# Apparent hydroxide order of a chain with few free phenols

**Student:** My model chain in an EUV resist is partially protected, so it has a small number $n$ of free phenols. It dissolves when at least $m$ of them are ionised. Each ionisation consumes one hydroxide, so the rate should have order $m$ in hydroxide.

**Lecturer:** You have counted the hydroxides consumed by a chain that can dissolve. The average chain has consumed some as well, and they must be subtracted. With $k$ the number of ionised sites and $R$ the dissolution rate, the claim is

$$\nu\equiv\frac{d\ln R}{d\ln[\mathrm{OH^-}]}=\langle k\rangle_{\ge m}-\langle k\rangle .$$

Here $\langle k\rangle$ is the mean over all chains, and $\langle k\rangle_{\ge m}$ is the mean over those chains with $k\ge m$.

**Student:** What is held fixed in that derivative?

**Lecturer:** Temperature, water activity, the activity coefficient $\gamma$ of hydroxide, and the interactions of the sites with each other and with the salt around them. I write $y=[\mathrm{OH^-}]/c^\circ$ with $c^\circ=1$ mol/L, so $d\ln[\mathrm{OH^-}]=d\ln y$. The reaction at each free site is

$$\mathrm{ArOH+OH^-\rightleftharpoons ArO^-+H_2O}.$$

Protected sites do not ionise in this model. The rate is $R=A\,P$, where $P$ is the equilibrium probability that $k\ge m$ and $A$ does not depend on $y$. Hence $\nu=d\ln P/d\ln y$, and $P$ is all we need to study. We take $1\le m\le n$.

## First derivation: statistical weights

**Student:** My sites are not equivalent, and ionised neighbours repel. A binomial distribution won't do.

**Lecturer:** We won't use one. Let $s=(s_1,\dots,s_n)$ list the sites, with $s_i=1$ if site $i$ is ionised and $s_i=0$ if not. Then $k(s)=\sum_i s_i$. Let $\varepsilon_s$ be the free energy of the chain in state $s$, measured from the chain with no ionised site. It contains every difference between sites and every repulsion.

To reach $s$, the chain takes $k(s)$ hydroxides from the solution and returns $k(s)$ waters. The free energy of chain and solution together therefore changes by

$$G_s=\varepsilon_s+k(s)\,(\mu_w-\mu_{\mathrm{OH}}),\qquad \mu_{\mathrm{OH}}=\mu^\circ+k_BT\ln(\gamma y).$$

The Boltzmann weight is

$$e^{-G_s/k_BT}=w_s\,y^{k(s)},\qquad w_s=\exp\!\left[-\frac{\varepsilon_s+k(s)(\mu_w-\mu^\circ-k_BT\ln\gamma)}{k_BT}\right].$$

Everything inside $w_s$ is held fixed, so $y$ enters through the power $y^{k(s)}$ alone.

**Student:** Then $P$ is a ratio of two sums.

**Lecturer:** Yes. Define

$$Z=\sum_s w_s y^{k(s)},\qquad Z_{\ge m}=\sum_{s:\,k(s)\ge m} w_s y^{k(s)},\qquad P=\frac{Z_{\ge m}}{Z}.$$

Differentiate the denominator term by term:

$$\frac{d\ln Z}{d\ln y}=\frac{1}{Z}\,y\frac{dZ}{dy}=\frac{\sum_s k(s)\,w_s y^{k(s)}}{\sum_s w_s y^{k(s)}}=\langle k\rangle .$$

**Student:** And the numerator has the same form, but over fewer states. Does its boundary move when $y$ changes?

**Lecturer:** No. The condition $k(s)\ge m$ selects a fixed list of states, so there is no boundary term. The same step gives

$$\frac{d\ln Z_{\ge m}}{d\ln y}=\frac{\sum_{k(s)\ge m} k(s)\,w_s y^{k(s)}}{\sum_{k(s)\ge m} w_s y^{k(s)}}=\langle k\rangle_{\ge m}.$$

Since $\ln P=\ln Z_{\ge m}-\ln Z$, subtraction gives

$$\frac{d\ln P}{d\ln y}=\langle k\rangle_{\ge m}-\langle k\rangle .$$

That completes the first derivation.

## Second derivation: balance of rates

**Student:** I'm not convinced by weights. I'd rather see protons move.

**Lecturer:** Then forget $Z$ and $\varepsilon_s$. Take a state $s$ and a state $s'$ that has one more ionised site. Hydroxide removes the proton at rate $f\,y$ per chain in state $s$. Water puts it back at rate $r$ per chain in state $s'$. The constants $f$ and $r$ may differ for each pair of states, but they do not depend on $y$. At equilibrium, detailed balance makes the two flows equal for each pair:

$$f\,y\,p_s=r\,p_{s'} .$$

Here $p_s$ is the fraction of chains in state $s$. Take the logarithm and differentiate with respect to $\ln y$. With $\lambda_s=d\ln p_s/d\ln y$,

$$\lambda_{s'}=\lambda_s+1 .$$

**Student:** So one more ionised site adds one to the logarithmic slope, whatever the rate constants are. But there are many orders in which to ionise the sites. Could two paths give different slopes?

**Lecturer:** They can't. Every path from the un-ionised chain to $s$ that adds one site at a time has $k(s)$ steps, and each step adds one. Thus

$$\lambda_s=\lambda_0+k(s),$$

where $\lambda_0$ belongs to the un-ionised chain. It follows from normalisation. Because $\sum_s p_s=1$ at every $y$,

$$0=\frac{d}{d\ln y}\sum_s p_s=\sum_s p_s\lambda_s=\lambda_0+\langle k\rangle .$$

So $\lambda_0=-\langle k\rangle$, and

$$\frac{d\ln p_s}{d\ln y}=k(s)-\langle k\rangle .$$

**Student:** So a state with more ionised sites than the mean gains population, and one with fewer loses it.

**Lecturer:** Exactly what the sign says. Now add up the states that can dissolve:

$$\frac{dP}{d\ln y}=\sum_{k(s)\ge m}p_s\,[k(s)-\langle k\rangle]=P\,\langle k\rangle_{\ge m}-P\,\langle k\rangle .$$

Division by $P$ gives the identity again.

**Student:** You left out a reaction. A phenol can also release its proton without hydroxide, $\mathrm{ArOH\rightleftharpoons ArO^-+H^+}$. That forward rate has no factor $y$.

**Lecturer:** Its reverse rate has one. At fixed temperature, water activity and activity coefficients, the product $[\mathrm{H^+}][\mathrm{OH^-}]$ is fixed, so the reverse rate is $g/y$ with constant $g$. Let the forward rate be $d_0$. Detailed balance holds for each reaction separately, which requires

$$\frac{p_{s'}}{p_s}=\frac{f y}{r}=\frac{d_0\,y}{g}.$$

Therefore $g=d_0r/f$, and the ratio of the total rates is

$$\frac{fy+d_0}{r+g/y}=\frac{fy+d_0}{r\,(fy+d_0)/(fy)}=\frac{f}{r}\,y .$$

The population ratio is still proportional to $y$, so $\lambda_{s'}=\lambda_s+1$ survives.

## What the identity says about order $m$

**Student:** Was my order $m$ simply wrong, then?

**Lecturer:** It is a limit. Let all states have positive weight. As $y\to0$, the un-ionised chain dominates $Z$, so $\langle k\rangle\to0$. The states with $k=m$ dominate $Z_{\ge m}$, so $\langle k\rangle_{\ge m}\to m$. Hence $\nu\to m$. As $y\to\infty$, both means tend to $n$ and $\nu\to0$.

**Student:** Can the order become negative in between?

**Lecturer:** Split the full mean into the two groups of chains:

$$\langle k\rangle=P\langle k\rangle_{\ge m}+(1-P)\langle k\rangle_{<m}.$$

Insert this in the identity:

$$\nu=(1-P)\left(\langle k\rangle_{\ge m}-\langle k\rangle_{<m}\right).$$

The first mean is at least $m$ and the second at most $m-1$, so $\nu\ge1-P>0$. Also $\langle k\rangle_{\ge m}\le n$ and $\langle k\rangle>0$, so $\nu<n$. A chain with few free sites therefore has an order bounded by that small number. If all sites must be ionised, $m=n$ and $\nu=n-\langle k\rangle$, the mean number of free phenols that are still un-ionised.

## A chain with four free sites

**Student:** Give me numbers that I can check by hand.

**Lecturer:** Take $n=4$ free sites in a row and $m=3$. Set $w_s=K^{k(s)}q^{b(s)}$, where $b(s)$ counts neighbouring pairs in which both sites are ionised. The assumed effective ionisation constant is $K=5$, and the assumed repulsion per pair is $1\,k_BT$, so $q=e^{-1}=0.368$. The hydroxide concentration is 0.26 mol/L, which makes $x=Ky=1.30$.

| $k$ | Sum of weights | Fraction of chains |
|---|---|---|
| 0 | $1$ | 0.0646 |
| 1 | $4x$ | 0.336 |
| 2 | $(3+3q)x^2$ | 0.448 |
| 3 | $(2q+2q^2)x^3$ | 0.143 |
| 4 | $q^3x^4$ | 0.00918 |

**Student:** For $k=2$, three of the six arrangements are neighbours, which gives $3q$. For $k=3$, the un-ionised site is either at an end, leaving two pairs, or inside, leaving one. The weights are right.

**Lecturer:** The last two rows give $P=0.152$. The means are $\langle k\rangle_{\ge3}=3.06$ and $\langle k\rangle=1.70$, so

$$\nu=3.06-1.70=1.36.$$

**Student:** I'll test that without the identity. I compute $P$ at 0.25 and at 0.27 mol/L and divide the change of $\ln P$ by the change of $\ln y$. I get 1.36.

**Lecturer:** That is the mean slope across your interval, and it agrees with the local slope at 0.26 mol/L to the tolerance of a two-point estimate. The model's order lies between 1 and 2, although three ionised sites are needed.

The subtraction $\nu=\langle k\rangle_{\ge3}-\langle k\rangle$ can be repeated at other hydroxide concentrations, and the plot shows both means and their difference for this four-site chain, with $K=5$ and the repulsion of $1\,k_BT$ per pair held fixed. The mean over the chains that can dissolve only rises from 3 towards 4, while the mean over all chains climbs from near 0 towards 4. The gap between them therefore closes, and the order falls from near 3 towards 0.

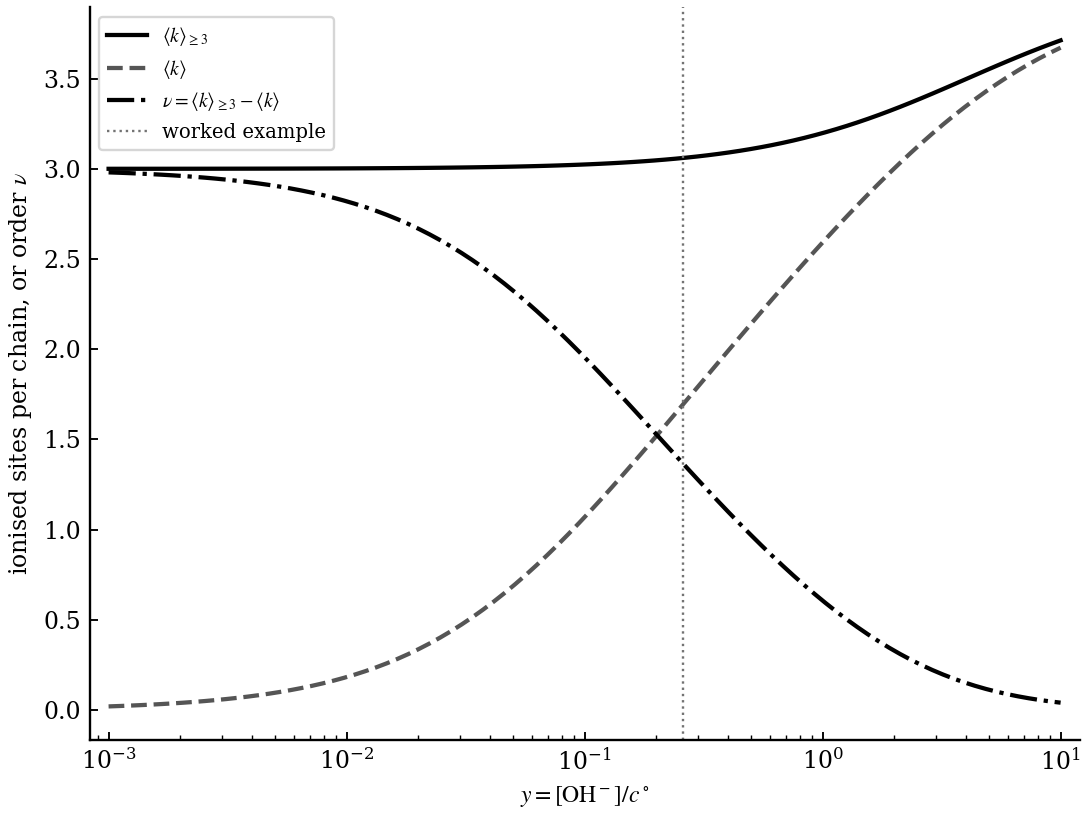

## What each route assumes

**Student:** Both routes end in the same place. Which premises do they share?

**Lecturer:** These:

- The rate is $A\,P$, with $A$, $m$ and $n$ independent of $y$.
- Ionisation is at equilibrium, and the removal of dissolved chains does not disturb the fractions $p_s$.
- The solution is a reservoir, so ionisation of the chains does not change $y$.
- Temperature, water activity, activity coefficients and site interactions stay fixed as $y$ changes.

**Student:** And what does the first route need on its own?

**Lecturer:** It needs Boltzmann weights of the form $w_s y^{k(s)}$ with $w_s$ independent of $y$. It needs no rate constants and no path between states. Some states may even be forbidden, with $w_s=0$, as long as $Z_{\ge m}>0$.

**Student:** The second?

**Lecturer:** It needs detailed balance for each single ionisation step, and a ratio of forward to reverse rate proportional to $y$. It also needs every state to be reachable from the un-ionised chain by such steps, because the slopes are passed along those steps. It needs no energy function and no partition function.

**Student:** Suppose I raise the hydroxide concentration by adding more base, and the extra salt screens the repulsion. Then the interactions are not fixed.

**Lecturer:** Then $w_s$ depends on $y$, and the first route shows what changes. Let $\theta_s=d\ln w_s/d\ln y$. Each term of the sums now obeys

$$y\frac{d}{dy}\left(w_s y^{k(s)}\right)=[k(s)+\theta_s]\,w_s y^{k(s)},$$

and the same subtraction gives

$$\nu=\langle k\rangle_{\ge m}-\langle k\rangle+\langle\theta\rangle_{\ge m}-\langle\theta\rangle .$$

In the four-site chain, let screening change $q$ alone, with an assumed slope $a=d\ln q/d\ln y=0.2$ at 0.26 mol/L. Then $\theta_s=a\,b(s)$, and the extra term is

$$a\left(\langle b\rangle_{\ge3}-\langle b\rangle\right)=0.209.$$

**Student:** It is positive, because the chains that can dissolve contain more ionised neighbour pairs than the average chain, and they gain more from screening.

**Lecturer:** And the order rises from 1.36 to 1.57. With the interactions fixed, $\theta_s=0$ for every state, and the difference between the two mean numbers of ionised sites is the whole order.